**Prediction: double the magnetic field, from 0.10 T to 0.20 T.** The blue line will move up by a factor of 16 without changing its slope, and everything else will stay where it is.

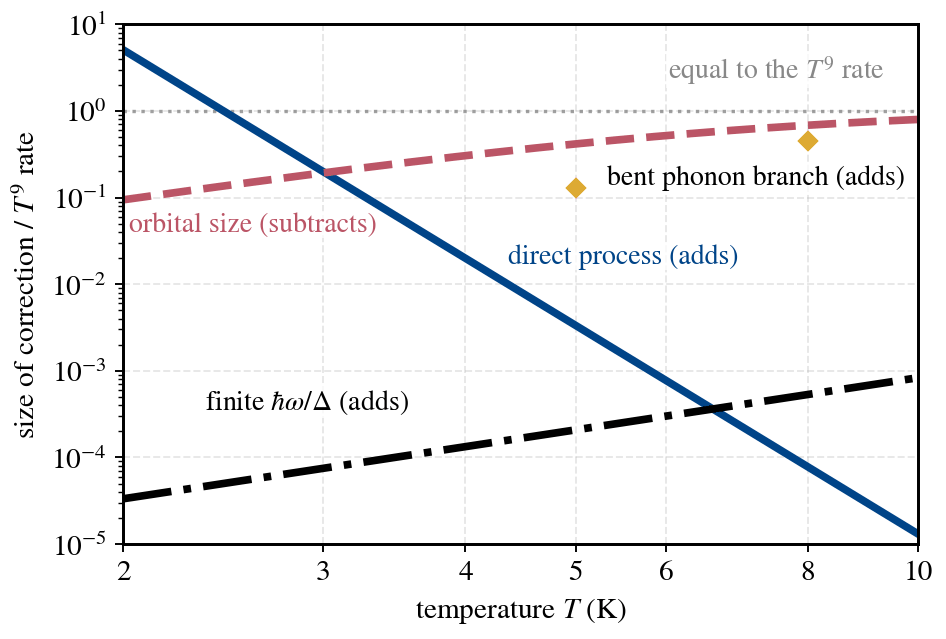

The plot concerns spin relaxation in a model deep donor, with silicon-like sound speeds and assumed strain couplings. Each correction is divided by the leading two-phonon rate, which grows as $T^9$. The blue line is the one-phonon, or direct, process. It falls by eight powers of temperature because its own rate grows only as $T$.

This process needs the field to break time-reversal symmetry. The flip amplitude is proportional to the field $B$, so its square gives $B^2$. The strain fluctuations and thermal occupation at the spin's resonance frequency supply another $B^2$. The rate therefore scales as $B^4$, as long as the Zeeman energy stays well below $kT$, which it does here.

On so steep a line, a large vertical shift is a modest horizontal one: $16^{1/8}=\sqrt2$. Find where blue meets the dotted line and multiply that temperature by 1.4. The new meeting point should lie near 3.5 K. The couplings set the starting point, but not this factor.

The crossing of blue with the dashed orbital-size curve moves less, because the dashed curve rises to meet it. It should land near 4 K, at a height of about 0.3. This sets the scale at 0.20 T:

- **Below about 3.5 K**, the direct process exceeds the $T^9$ rate.
- **Above about 4 K**, orbital size is the larger correction. The dashed curve is an order-of-magnitude estimate, since it assumes a simple orbital shape.
- **At 5 K**, the raised blue line reaches only about 0.05, still below the yellow diamond for phonon-branch bending.
- **From 2 to 10 K**, the correction for the finite ratio of phonon energy $\hbar\omega$ to electronic gap $\Delta$ remains negligible, below one thousandth of the $T^9$ rate.